# Prediction: doubling the branch separation

Suppose you want a test case for a heat-transport calculation: two phonon branches that nearly cross, where coherence between them keeps the heat conduction at the crossing almost steady as the phonon linewidths change. The calculation will cover linewidths between 0.30 and 0.80 THz. Which branch slopes and which separation should you choose?

The figure shows a two-branch model at 300 K, evaluated only at the wavevector where the branches would cross if they did not mix. Their slopes before mixing are $u_A$ and $u_B$. Mixing holds them 0.40 THz apart. Follow the dashed curve through the grey band: it forms a shelf. Note the shelf's height, which you will need below.

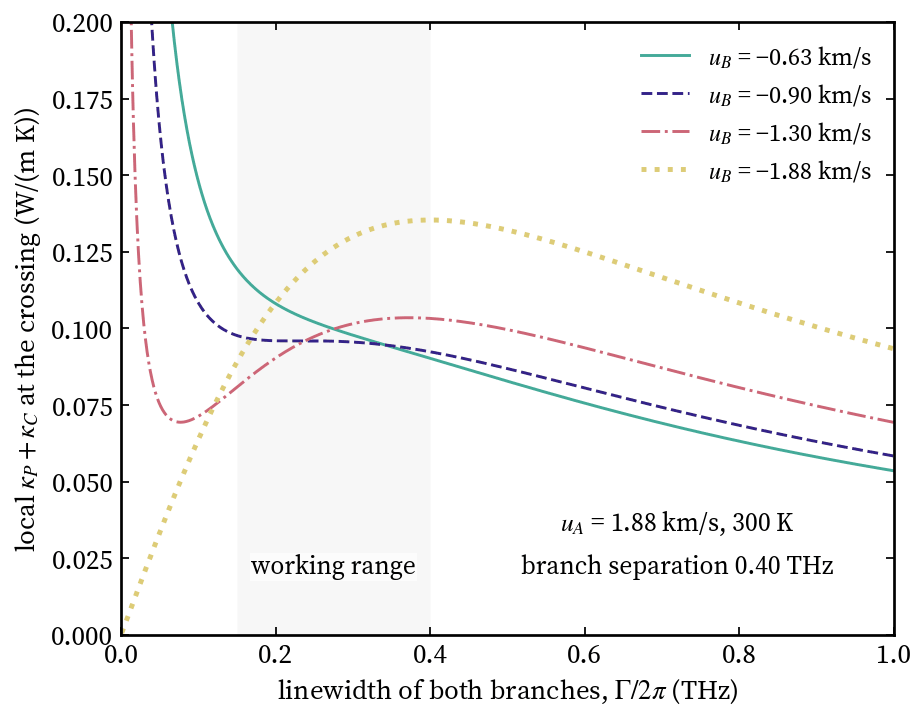

The shelf comes from two contributions that change in opposite directions. Heat carried by each branch separately, $\kappa_P$, falls as the linewidth grows. Heat carried by coherence between the branches, $\kappa_C$, rises until the linewidth equals the separation. With $\Gamma$ the linewidth and $\Delta$ the separation, both as angular frequencies,

$$\kappa_P+\kappa_C = K\left[\frac{(u_A+u_B)^2}{4\,\Gamma}+\frac{(u_A-u_B)^2}{4}\,\frac{\Gamma}{\Delta^2+\Gamma^2}\right].$$

The thermal factor $K$ hardly changes as long as the separation stays small beside the phonon frequency, here about 8 THz.

**Now change one thing: raise the separation to 0.80 THz.** If $\Gamma$ and $\Delta$ both double, each term in the bracket halves. The new figure should therefore be the old one stretched to twice its width and pressed to half its height:

- The dotted maximum, now near 0.40 THz and 0.135 W/(m K), should move to 0.80 THz and about 0.068 W/(m K).
- The dash-dotted minimum, now near 0.08 THz, should move to about 0.16 THz.
- The dashed shelf should cover 0.30 to 0.80 THz, at half the height you noted.

This last change gives you the test case. At the present separation, the dashed curve drops from about 0.096 to 0.068 W/(m K) between 0.30 and 0.80 THz, a loss of more than a quarter. At the doubled separation, the predicted loss over the same range is only about 5%, the same fraction as across the grey band today.

The two design choices are thus independent. The slope ratio $u_B/u_A$ decides whether there is a shelf, and the dashed curve's ratio, about −0.48, remains the right one at the new separation. The separation decides where the shelf lies: its centre sits at a linewidth of about 0.58 times the separation.

**Choice:** keep $u_B=-0.90$ km/s with $u_A=1.88$ km/s, and set the separation to 0.80 THz. The price is a lower local conductivity: by about half at a linewidth of 0.30 THz, and by about a third at 0.80 THz. Run the test at the crossing wavevector. Away from it the mixing fades and $\kappa_P$ takes over, so the pair's total conduction still falls as the linewidths grow.